# Attractive bosons on a line: scales, limits and crossovers

## Model and natural units

Take $N\ge2$ identical bosons of mass $m$ on an infinite line, with contact attraction of strength $g>0$:

$$H=\sum_i\frac{p_i^2}{2m}-g\sum_{i<j}\delta(x_i-x_j).$$

Since $g$ has the dimension energy times length, $\hbar$, $m$ and $g$ form one length and one energy,

$$\ell=\frac{\hbar^2}{mg},\qquad \varepsilon=\frac{mg^2}{\hbar^2}.$$

Hence the internal ground-state energy is $E=\varepsilon f(N)$. Changing $g$ or $m$ rescales the bound state.

To find $f$, use McGuire's state with the centre of mass at rest,

$$\psi=\exp\Big[-\frac{1}{2\ell}\sum_{i<j}|x_i-x_j|\Big].$$

At a contact, its slope in $r=x_i-x_j$ jumps by $-\psi/\ell$, as the delta term requires. For $x_1<\dots<x_N$ the pair sum equals $\sum_k(2k-N-1)x_k$, so the kinetic operator gives

$$E=-\frac{\varepsilon}{8}\sum_{k=1}^N(2k-N-1)^2=-\frac{\varepsilon}{24}N(N^2-1).$$

The state is positive and normalizable in the relative coordinates, so it is the internal ground state. Removing one particle to rest at infinity costs $E(N-1)-E(N)=\varepsilon N(N-1)/8$.

## Small and large $N$

For two particles $E=-\varepsilon/4$. For large $N$,

$$E=-\frac{\varepsilon N^3}{24}\left(1-\frac1{N^2}\right).$$

The Hartree approximation puts every particle in one orbital $\phi$. With lengths in $\ell$ and energies in $\varepsilon$,

$$-\tfrac12\phi''-(N-1)\phi^3=\mu\phi,\qquad \phi=\sqrt{\kappa/2}\,\operatorname{sech}\kappa x,\qquad \kappa=\frac{N-1}{2}.$$

Its total energy is $E_H=-\varepsilon N(N-1)^2/24$. Therefore

$$\frac{E_H}{E}=\frac{N-1}{N+1}=1-\frac2N+O(N^{-2}).$$

The ratio is $1/3$ for a pair. The relative deficit $2/(N+1)$ falls below a chosen tolerance $\delta$ once $N>2/\delta-1$.

## Weak and strong coupling on a ring

A ring of circumference $L$ adds the dimensionless parameter $\lambda=L/\ell=mgL/\hbar^2$. Small $m$, $g$ or $L$ now means small $\lambda$.

**Small $\lambda$, fixed $N$.** Start with all particles at zero momentum. The first-order energy is $-gN(N-1)/(2L)$. The interaction excites pairs with momenta $\pm2\pi\hbar n/L$, through a matrix element $-(g/L)\sqrt{N(N-1)}$ and at an energy cost $4\pi^2\hbar^2n^2/(mL^2)$. Summing over $n\ge1$ with $\sum n^{-2}=\pi^2/6$ gives

$$\frac{E}{\varepsilon}=-\frac{N(N-1)}{2\lambda}-\frac{N(N-1)}{24}+O(\lambda).$$

**Large $\lambda$, fixed $N$.** The energy tends to the line result. For a pair, $\psi=\cosh[\kappa_r(|r|-L/2)]$ and $y=\kappa_rL/2$ give

$$y\tanh y=\frac\lambda4,\qquad \frac E\varepsilon=-\frac{4y^2}{\lambda^2}\simeq-\frac14\left(1+4e^{-\lambda/2}\right).$$

Define the crossover by equating the leading uniform and line energies:

$$\lambda_*=\frac{12}{N+1},\qquad L_*=\frac{12\ell}{N+1}.$$

The plot below shows the binding energy of a pair, $N=2$, against the ring circumference, together with the leading uniform and line energies. The full curve passes smoothly from one limit to the other and lies above both. At their crossing, $\lambda_*=4$, the pair is bound by 0.360 $\varepsilon$, compared with $\varepsilon/4$ from either limit.

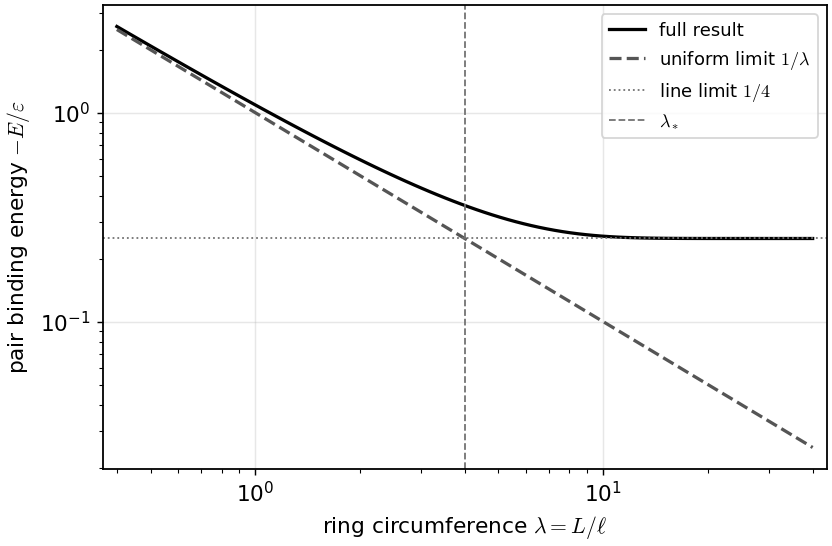

## From a line to a waveguide

Let atoms with scattering length $-|a|$ sit in a transverse harmonic guide of angular frequency $\omega$ and length $l=\sqrt{\hbar/(m\omega)}$. Averaging the contact strength $4\pi\hbar^2|a|/m$ over the transverse ground state multiplies it by $1/(2\pi l^2)$, so

$$g=2\hbar\omega|a|,\qquad \varepsilon=4m\omega^2a^2.$$

At fixed $\omega$ and $a$, binding grows as $m$; at fixed $l$ and $a$, it falls as $1/m$.

The Hartree width is $1/\kappa=l/\chi$ in ordinary units, with $\chi=(N-1)|a|/l$. To let the guide respond, use a product ansatz with transverse width $sl$. This replaces $g$ by $g/s^2$, and the energy per atom, including transverse energy, becomes

$$\frac{e}{\hbar\omega}=\frac12\left(s^2+\frac1{s^2}\right)-\frac{\chi^2}{6s^4}.$$

For small $\chi$ the local minimum lies at $s\simeq1-\chi^2/6$, where

$$\frac{e}{\hbar\omega}=1-\frac{\chi^2}{6}\left(1+\frac{\chi^2}{3}+\dots\right).$$

Stationarity requires $s^2-s^6=2\chi^2/3$. The left side has maximum $2/(3\sqrt3)$, so this ansatz has no local minimum above $\chi_c=3^{-1/4}$. The corresponding number is $N_c=1+3^{-1/4}l/|a|$.

## Numbers for a rubidium-85 soliton

Consider 500 atoms of mass 84.91 amu on a ring of circumference 0.2 mm. The model assumes $|a|=$ 0.5 nm and $\omega=$ 600 s$^{-1}$. Energies are divided by $h$.

| Quantity | Model value |
|---|---|
| Transverse length $l$ | 1.12 µm |
| Interaction length $\ell$ | 1.25 mm |
| Line binding energy $-E/h$ | 399.0 Hz |
| Hartree binding energy $-E_H/h$ | 397.4 Hz |
| One-atom removal energy$/h$ | 2.39 Hz |
| Hartree width $1/\kappa$ | 5.00 µm |
| Ring crossover $L_*$ | 29.9 µm |
| Transverse parameter $\chi$ | 0.223 |

At this circumference, the ring crossover lies at $N_*=12\ell/L-1=$ 73.8, while the transverse limit is $N_c=$ 1698. The chosen atom number lies between them. The relative transverse correction $\chi^2/3$ is 1.66 %, larger than the Hartree deficit of 0.399 %. For this soliton, transverse response therefore changes the binding more than the correlations missing from Hartree do.